# Screened admittance of a double-barrier diode: limits and scaling

## Model and conventions

Voltages vary as $e^{-i\omega t}$ with $\omega>0$, currents $I_a$ are positive into the diode, and the response is linear about equilibrium. One spin-polarised channel per contact couples to one level $E_0$ with energy-independent widths $\Gamma_1,\Gamma_2$, where $\Gamma=\Gamma_1+\Gamma_2$:

$$s_{ab}(E)=\delta_{ab}-i\sqrt{\Gamma_a\Gamma_b}\,g(E),\qquad g(E)=\frac{1}{E-E_0+i\Gamma/2}.$$

The unscreened admittance is

$$G^0_{ab}=\frac{e^2}{h}\int dE\,[\delta_{ab}-s^*_{ab}(E)s_{ab}(E+\hbar\omega)]\,\frac{f(E)-f(E+\hbar\omega)}{\hbar\omega}.$$

Since $g^*(E)-g(E+\hbar\omega)=(\hbar\omega+i\Gamma)\,g^*(E)g(E+\hbar\omega)$,

$$G^0_{ab}=\Gamma_a[\delta_{ab}(\Gamma-i\hbar\omega)-\Gamma_b]K,$$

$$K=\frac{e^2}{h}\int dE\,g^*(E)g(E+\hbar\omega)\frac{f(E)-f(E+\hbar\omega)}{\hbar\omega}.$$

## Screening and sum rules

The well has one potential $U$ and a capacitance $C$ to a gate at $V_g$. A common shift of $U$ and the contact voltages drives no current, so $I_a=\sum_b G^0_{ab}(V_b-U)$. Charge conservation, $\sum_a I_a=-i\omega C(U-V_g)$, fixes $U$. At $V_g=0$,

$$G_{ab}=G^0_{ab}-\frac{\sum_c G^0_{ac}\sum_d G^0_{db}}{\sum_{cd}G^0_{cd}-i\omega C}.$$

Shifting all voltages, $V_g$ included, shifts $U$ equally: rows sum to zero. The gate current $-i\omega C(V_g-U)$ cancels $\sum_a I_a$: columns sum to zero.

Inserting $G^0_{ab}$ gives

$$G_{ab}=K\Gamma_a(\Gamma-i\hbar\omega)\left(\delta_{ab}-\frac{\Gamma_b}{\Gamma}\right)-\frac{i\omega C\,\hbar K\,\Gamma_a\Gamma_b}{\Gamma(\hbar\Gamma K+C)}.$$

For $C\to0$ the contacts alone obey both sum rules, and $G_{11}=-G_{12}\equiv G$.

## Scaling form

Six energies ($\hbar\omega,\Gamma_1,\Gamma_2,\mu-E_0,k_BT,e^2/C$) leave five ratios. Define $x=2\hbar\omega/\Gamma$, $y=2(\mu-E_0)/\Gamma$, $t=2k_BT/\Gamma$ and $r=\Gamma_1/\Gamma_2$. For $C\to0$ and $T=0$, integrating the partial fractions gives

$$G=\frac{e^2}{h}\frac{4r}{(1+r)^2}\,\Phi,$$

$$\Phi=\frac{\arctan(y+x)-\arctan(y-x)}{2x}+\frac{i}{4x}\ln\frac{[1+(y-x)^2][1+(y+x)^2]}{(1+y^2)^2}.$$

At $T>0$, $f$ is an average of step functions, so $\Phi$ is averaged over $y'$ with weight $\operatorname{sech}^2[(y'-y)/2t]/4t$.

## Regimes

| Limit | Leading terms |
|---|---|
| $x\to0$, $t=0$ | $\Phi=\frac{1}{1+y^2}+\frac{ix(1-y^2)}{2(1+y^2)^2}$ |
| $x\to\infty$, $y=t=0$ | $\Phi=\frac{\pi}{2x}-\frac1{x^2}+i\left(\frac{\ln x}{x}+\frac1{2x^3}\right)$ |
| $y\to\pm\infty$, $x$ fixed, $t=0$ | $\Phi=\frac{1-ix/2}{y^2}+\frac{x^2-1+i(3x/2-x^3/4)}{y^4}$ |
| $t\to0$, $x=y=0$ | $\Phi=1-\pi^2t^2/3$ |
| $t\to\infty$, $x=y=0$ | $\Phi=\frac{\pi}{4t}-\frac{7\zeta(3)}{2\pi^2t^2}$ |
| $r\to0$, $\Gamma$ fixed | $4r/(1+r)^2=4r-8r^2$ |
| $r\to1$, $\Gamma$ fixed | $4r/(1+r)^2=1-(r-1)^2/4$ |
| $C\to0$ | $G_{ab}$ gains $-i\omega C\,\Gamma_a\Gamma_b/\Gamma^2$ |
| $C\to\infty$ | $G_{ab}=G^0_{ab}+i\hbar^2\omega\Gamma_a\Gamma_bK^2/C$ |

The first three rows expand $\Phi$. The thermal rows average $1/(1+y'^2)$: for small $t$ through $\langle y'^2\rangle=\pi^2t^2/3$, for large $t$ by splitting off the weight at $y'=0$. Large $r$ follows from $r\to1/r$.

## Crossovers

Equating leading asymptotes gives:

- **Frequency** ($y=t=0$, real part): $\hbar\omega=\pi\Gamma/4$.
- **Detuning** ($x\to0$, $t=0$): $|\mu-E_0|=\Gamma/2$. Here $\operatorname{Im}G$ also changes sign, from inductive near resonance to capacitive outside.
- **Temperature** ($x=y=0$): $k_BT=\pi\Gamma/8$.
- **Asymmetry**: $r=1$.
- **Capacitance**: $C=\hbar\Gamma|K|$, which is $2e^2/(\pi\Gamma)$ at $x=y=t=0$.

For $\Gamma\ll\hbar\omega,k_BT$, $\operatorname{Re}\Phi$ at $T=0$ becomes a box of height $\pi/2x$ on $|y|<x$. Its thermal average at $\mu=E_0$ is $(\pi/2x)\tanh(\hbar\omega/2k_BT)$, which moves the frequency crossover to $\hbar\omega=2k_BT$.

## Numbers for a model diode

The assumed widths are $\Gamma_1=$ 0.5 meV and $\Gamma_2=$ 1.5 meV. With $C\to0$, $T=0$ and $\mu=E_0$:

| $\omega/2\pi$ (GHz) | $x$ | $\operatorname{Re}G$ ($e^2/h$) | $\operatorname{Im}G$ ($e^2/h$) |
|---|---|---|---|
| 10 | 0.0414 | 0.750 | 0.0155 |
| 100 | 0.414 | 0.711 | 0.143 |
| 1000 | 4.14 | 0.242 | 0.263 |

The frequency crossover lies at 380 GHz, the thermal one at 9.11 K and the capacitive one at 5.10 × 10⁻¹⁷ F. As $\omega\to0$, the response is that of a resistor and inductor in series with $L/R=\hbar/\Gamma=$ 0.329 ps. At 1 K the leading thermal term lowers the dc conductance by 2.44 %.

The plot below shows both parts of $G$ against frequency for $\Gamma_1=$ 0.5 meV and $\Gamma_2=$ 1.5 meV, with $C\to0$, $T=0$ and $\mu=E_0$, together with the two leading asymptotes of $\operatorname{Re}G$. The asymptotes meet at 380 GHz, where $\operatorname{Re}G$ bends smoothly from its plateau towards the $1/\omega$ decay. $\operatorname{Im}G$ peaks slightly above this frequency and then exceeds $\operatorname{Re}G$.

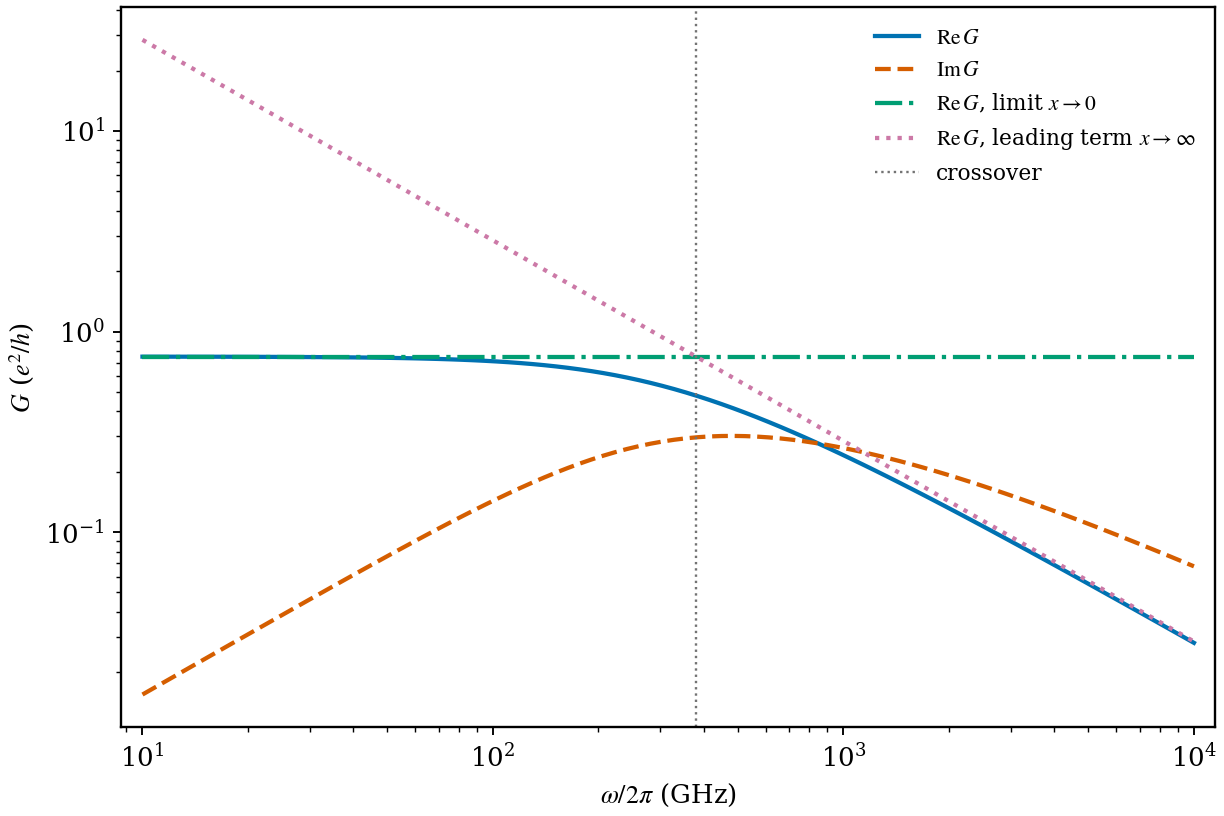

